LINEWIDTH STATISTICS UNDER GAUSSIAN FOCUS ERROR

Model
Isolated line, linewidth CD, defocus f measured from best focus:
  CD = CD0 + b f², with b ≠ 0, applied at every f.
f is normal with mean m (the focus offset) and standard deviation s > 0.
Given: CD0 = 60 nm, m = 30 nm.
Assumed: s = 20 nm, b = −0.002 nm⁻¹. The numbers below belong to this model line.
Wanted: mean, variance and skewness of CD. Skewness means the third central moment divided by (variance)^(3/2).

WRONG ATTEMPT: linear propagation at best focus
(W1) dCD/df = 2bf, which is 0 at f = 0.
(W2) Replace CD by its tangent at f = 0: CD ≈ CD0 + 0·f.
(W3) Hence mean = CD0 and Var(CD) = 0²·s² = 0.
Wrong answer: a linewidth of 60 nm with no spread.

Symptom
Zero variance requires CD to take a single value with probability one. The model gives
  f = m: CD = 58.20 nm
  f = m + s: CD = 55.00 nm.
CD is continuous in f, and f has positive density around both points. So CD falls near each of these two different values with positive probability, and its variance cannot be zero.

Faulty line
W2. The slope in W1 is correct, but the tangent at f = 0 discards b f², which is the whole focus response of the model.

Mended derivation
Write f = m + s z, with z standard normal. Odd moments of z vanish; E z² = 1, E z⁴ = 3, E z⁶ = 15.

Mean:
  CD − CD0 = b(m² + 2ms z + s² z²)
  E[CD] − CD0 = b(m² + s²).

Deviation from the mean:
  D = b[2ms z + s²(z² − 1)].

Variance: the cross term is odd in z and drops out. With E(z² − 1)² = 3 − 2 + 1 = 2,
  Var(CD) = 4b²m²s² + 2b²s⁴.

Third central moment: two of the four terms of D³ are even in z. They need
  E[z²(z² − 1)] = 3 − 1 = 2
  E(z² − 1)³ = 15 − 9 + 3 − 1 = 8.
Therefore
  E D³ = b³[3·(2ms)²·s²·2 + 8s⁶] = 8b³s⁶(1 + 3L), with L = m²/s².

Skewness: since Var(CD) = 2b²s⁴(1 + 2L),
  γ = sign(b) · 2√2 · (1 + 3L)/(1 + 2L)^(3/2).

Moving the tangent to f = m is not enough. Its slope 2bm gives the variance 4b²m²s², which still lacks 2b²s⁴, a fraction 1/(1 + 2L) of the total.

The plot below shows the standard deviation of CD against the focus offset m, from the full variance and from the tangent at f = m, with s = 20 nm and b = −0.002 nm⁻¹ held fixed. At m = 0 the tangent gives no spread, while the full result is 1.13 nm. The two curves approach each other as m grows, but at the marked offset of the model line they are still visibly apart.

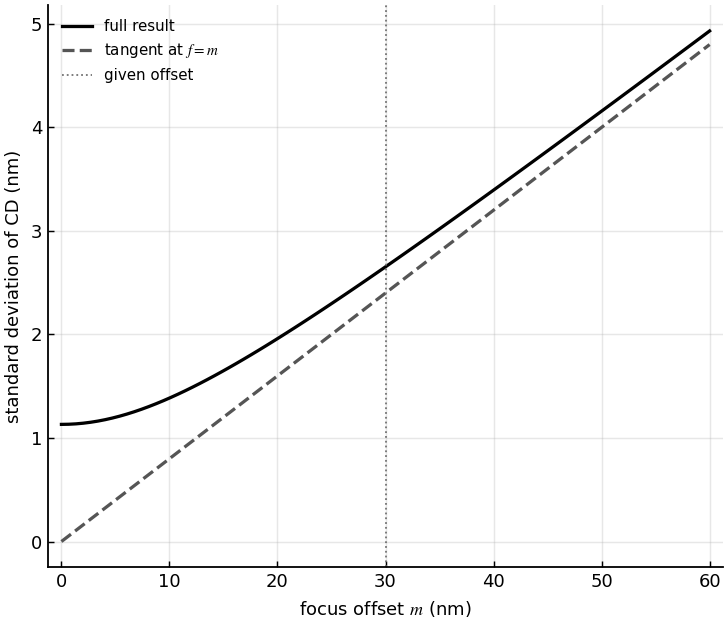

Size of the error
Here L = 2.25.

  Quantity              Wrong      Correct
  Mean CD               60 nm      57.40 nm
  Standard deviation    0 nm       2.65 nm
  Skewness              undefined  −1.70

The wrong attempt overstates the mean by 2.60 nm and misses the entire standard deviation, 4.42 % of CD0. A tangent at f = m would still miss 18.2 % of the variance. The negative skewness follows from b < 0: the longer tail lies towards narrow lines.